# Intrinsic rounding of a steep boron front

A diffusivity proportional to the hole concentration gives an acceptor profile a steep leading edge. If the intrinsic carriers are left out, this edge ends in a sharp corner. This page derives how they round the corner and produce an exponential tail.

## Premises and conventions

The depth $x$ increases into the silicon, and the front moves toward $+x$ with speed $v>0$. $C$ is the concentration of ionized boron, $p$ and $n$ are the hole and electron concentrations, and $q>0$ is the elementary charge. The flux $J$ counts boron ions and is positive toward $+x$. The premises are:

1. **One dopant, fully ionized.** Each boron atom carries the charge $-q$, and no other dopant is present.
2. **Local neutrality.** $p=C+n$ at every depth.
3. **Carrier equilibrium.** The carriers are nondegenerate and follow Boltzmann statistics in the local potential with a common, flat Fermi level. Hence $pn=n_i^2$, with $n_i$ uniform.
4. **One diffusion path.** Boron moves through a defect with a single positive charge. The neutral form of this defect has a uniform equilibrium concentration, so the charged form has a concentration proportional to $p$. Therefore
$$D=D_i\,\frac{p}{n_i},$$
where $D_i$ is the diffusivity at $p=n_i$.
5. **Locally steady front.** In the region considered, the profile depends on $x-vt$ alone, with constant $v$. Far ahead of the front, $C$ and $J$ vanish.

## Step 1: concentration in terms of holes

Neutrality and $n=n_i^2/p$ give
$$C=p-\frac{n_i^2}{p}.$$
Since $C>0$, it follows that $p>n_i$ throughout the profile, and $p\to n_i$ where $C\to0$.

## Step 2: the self-field

A flat Fermi level means that hole drift and hole diffusion cancel. With the Einstein relation for holes, this condition reads
$$E=\frac{kT}{q}\,\frac{1}{p}\frac{\partial p}{\partial x}.$$
In the front $p$ falls with depth, so $E$ points toward $-x$. The force $-qE$ on a negative boron ion points toward $+x$, and the field drives the ions forward.

The boron flux is the sum of diffusion and drift. The Einstein relation gives the ion mobility $qD/kT$, and the negative charge gives the drift term its minus sign:
$$J=-D\frac{\partial C}{\partial x}-\frac{qD}{kT}\,CE
=-D\left(\frac{\partial C}{\partial x}+\frac{C}{p}\frac{\partial p}{\partial x}\right).$$

Step 1 supplies both terms in the bracket:
$$\frac{\partial C}{\partial x}=\left(1+\frac{n_i^2}{p^2}\right)\frac{\partial p}{\partial x},
\qquad
\frac{C}{p}\frac{\partial p}{\partial x}=\left(1-\frac{n_i^2}{p^2}\right)\frac{\partial p}{\partial x}.$$
The terms in $n_i^2/p^2$ cancel in the sum, which leaves
$$J=-2D\frac{\partial p}{\partial x}
=-\frac{2D_i}{n_i}\,p\,\frac{\partial p}{\partial x}
=-\frac{D_i}{n_i}\frac{\partial (p^2)}{\partial x}.$$

Written with the gradient of $C$, the same flux is $J=-D_{\rm eff}\,\partial C/\partial x$ with
$$D_{\rm eff}=\frac{2D}{1+n_i^2/p^2}.$$
The self-field factor $D_{\rm eff}/D$ tends to 1 for $p\to n_i$ and to 2 for $p\gg n_i$.

## Step 3: the moving frame

Conservation of boron requires $\partial C/\partial t=-\partial J/\partial x$. For a profile that depends on $x-vt$ alone, $\partial C/\partial t=-v\,\partial C/\partial x$. Hence
$$\frac{\partial}{\partial x}(J-vC)=0.$$
The difference $J-vC$ is thus independent of depth. It vanishes far ahead of the front, so it vanishes everywhere in the steady region:
$$J=vC.$$

Inserting the flux of Step 2 and the concentration of Step 1 gives
$$-\frac{2D_i}{n_i}\,p\,\frac{dp}{dx}=v\,\frac{p^2-n_i^2}{p},$$
where $x$ is now the depth at one fixed instant. Solving for the gradient,
$$\frac{dp}{dx}=-\frac{v n_i}{2D_i}\,\frac{p^2-n_i^2}{p^2}.$$

## Step 4: integration

Because $p>n_i$, the variables can be separated:
$$-dx=\frac{2D_i}{v n_i}\,\frac{p^2}{p^2-n_i^2}\,dp
=\frac{2D_i}{v n_i}\left(1+\frac{n_i^2}{p^2-n_i^2}\right)dp.$$
The partial fractions
$$\frac{n_i^2}{p^2-n_i^2}=\frac{n_i}{2}\left(\frac{1}{p-n_i}-\frac{1}{p+n_i}\right)$$
integrate to logarithms. With the integration constant named $x_0$, the result is
$$\boxed{\,x_0-x=\frac{2D_i}{v n_i}\left[p-\frac{n_i}{2}\ln\frac{p+n_i}{p-n_i}\right]\,}$$

For a single donor with $D=D_i n/n_i$, the ion charge and the field both change sign, so the drift term keeps its form. The boxed relation then holds with $p$ replaced by $n$.

## Step 5: depth as an explicit function of concentration

Define
$$\ell=\frac{D_i}{v},\qquad u=\frac{p}{n_i},\qquad c=\frac{C}{n_i},\qquad s=\frac{x-x_0}{\ell}.$$
The boxed relation becomes
$$s=\ln\frac{u+1}{u-1}-2u,\qquad \frac{ds}{du}=-\frac{2u^2}{u^2-1}<0.$$
As $u$ runs from 1 to infinity, $s$ falls steadily from $+\infty$ to $-\infty$. Each depth therefore has one hole concentration.

Step 1 reads $c=u-1/u$, from which $u+1/u=\sqrt{c^2+4}$ and $2u=c+\sqrt{c^2+4}$. Moreover, $u^2-1=uc$, so
$$\frac{u+1}{u-1}=\frac{(u+1)^2}{u^2-1}=\frac{u+2+1/u}{c}=\frac{2+\sqrt{c^2+4}}{c}.$$
The depth at which the boron concentration equals $C=c\,n_i$ is therefore
$$x-x_0=\ell\left[\ln\frac{2+\sqrt{c^2+4}}{c}-c-\sqrt{c^2+4}\right].$$

## Step 6: the two sides of the front

**Tail.** For $c\to0$ both square roots tend to 2, and $s-\ln(4/c)\to-2$. Hence
$$C\simeq 4e^{-2}\,n_i\,\exp\!\left(-\frac{x-x_0}{\ell}\right),\qquad \ell=\frac{D_i}{v}.$$
The concentration in the tail falls by a factor of $e$ over the length $D_i/v$. This agrees with Step 2, where $D_{\rm eff}\to D_i$ for $p\to n_i$: a constant diffusivity $D_i$ in $J=vC$ gives the same exponential.

**Heavily doped side.** For $u\to\infty$ the logarithm expands as
$$\ln\frac{u+1}{u-1}=\frac{2}{u}+\frac{2}{3u^3}+\dots,$$
so that
$$s=-2c+\frac{2}{3u^3}+\dots$$
The profile approaches the straight line
$$C=\frac{v n_i}{2D_i}(x_0-x),$$
which reaches zero at $x_0$. This fixes the meaning of $x_0$: it is where the straight part of the front extrapolates to zero. The line rises without bound toward $-x$, so a source of finite concentration can be joined to the steady front over a finite depth range at most.

**The corner without intrinsic carriers.** Let $n_i\to0$ while $D_i/n_i$ and $v$ stay fixed. Then $\ell\to0$. At fixed $C>0$ the ratio $c$ grows without bound, and the profile becomes the straight line for $x<x_0$. At fixed $x>x_0$ the tail formula gives $C\to0$. The limit is a straight edge with a sharp corner at $x_0$. A finite $n_i$ rounds this corner over a distance set by $\ell$.

The full profile follows the straight edge on the heavily doped side, passes above the corner at $x_0$ and runs out into a tail. Plotted are $C/n_i$ from the explicit formula of Step 5 and the straight edge with its sharp corner, both against $(x-x_0)/\ell$. In these scaled variables the curves hold for any $D_i$, $n_i$ and $v$.

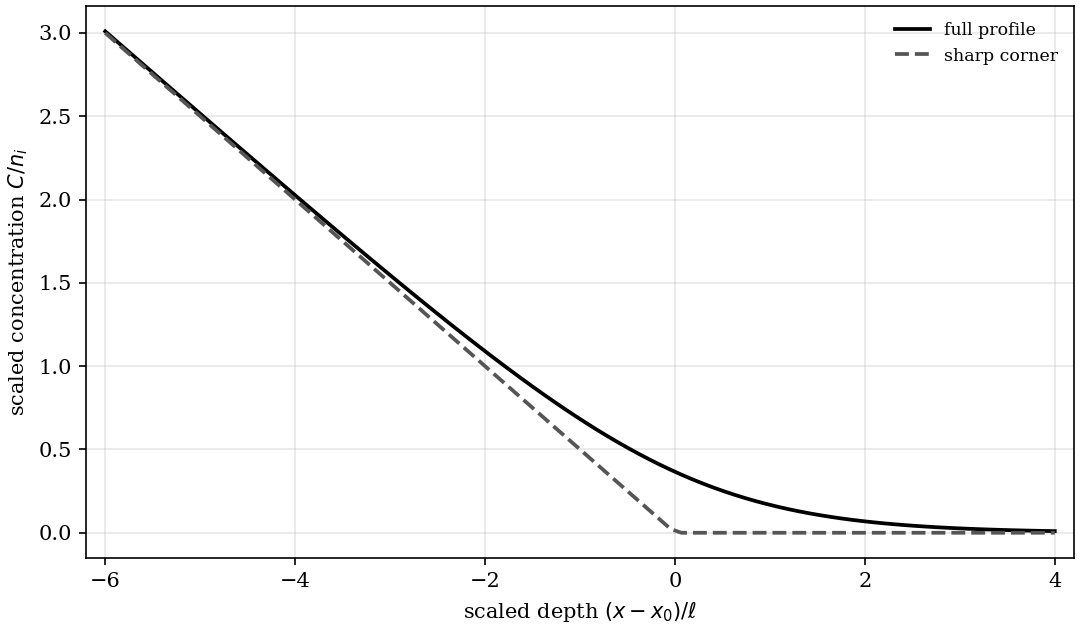

## Step 7: three measures of the rounding

**Concentration at the corner.** Setting $s=0$ gives $e^{2u_0}=(u_0+1)/(u_0-1)$, which is equivalent to
$$u_0\tanh u_0=1.$$
The root is $u_0=$ 1.200, so the concentration at $x_0$ is 0.3661 times $n_i$. This ratio does not depend on $D_i$ or $v$.

**Boron ahead of the corner.** Since $vC=J=-(D_i/n_i)\,d(p^2)/dx$, integration from $x_0$ to infinity gives
$$Q=\int_{x_0}^{\infty}C\,dx=\frac{D_i}{v n_i}\left(p_0^2-n_i^2\right)=\ell\,n_i\,(u_0^2-1),$$
with $p_0=u_0n_i$. For the sharp corner this amount is zero.

**Largest self-field.** Steps 2 and 5 give
$$|E|=\frac{kT}{q\ell}\,\frac{u^2-1}{2u^3}.$$
The derivative of $(u^2-1)/u^3$ vanishes at $u=\sqrt3$, where $C=2n_i/\sqrt3$. Hence
$$|E|_{\max}=\frac{kT}{3\sqrt3\,q\,\ell}.$$
This maximum lies at $s=\ln(2+\sqrt3)-2\sqrt3<0$, on the heavily doped side of $x_0$.

## Numerical illustration: a model boron front at 1050 °C

The model takes three assumed parameters: an intrinsic diffusivity $D_i=$ 5 × 10⁻¹⁴ cm² s⁻¹, an intrinsic carrier concentration $n_i=$ 10¹⁹ cm⁻³ and a front speed $v=$ 0.5 nm s⁻¹. The results below belong to this model.

The tail length is
$$\ell=\frac{D_i}{v},$$
which equals 10 nm. In the tail limit, one decade of concentration takes the distance $\ell\ln10$, or 23.0 nm.

The explicit formula of Step 5 gives the depths below. A negative value lies on the heavily doped side of $x_0$.

| $C$ (cm⁻³) | $p/n_i$ | $x-x_0$ (nm) |
|---|---|---|
| 10²⁰ | 10.1 | −200 |
| 10¹⁹ | 1.62 | −17.9 |
| 10¹⁸ | 1.05 | 15.9 |
| 10¹⁷ | 1.01 | 39.8 |

The measures of Step 7 take these values:

- The concentration at $x_0$ is 3.66 × 10¹⁸ cm⁻³.
- The boron ahead of $x_0$ amounts to $Q=$ 4.39 × 10¹² cm⁻².
- The largest self-field is 2.19 × 10⁴ V cm⁻¹.

From the first to the last concentration in the table, the model front extends over **240 nm**.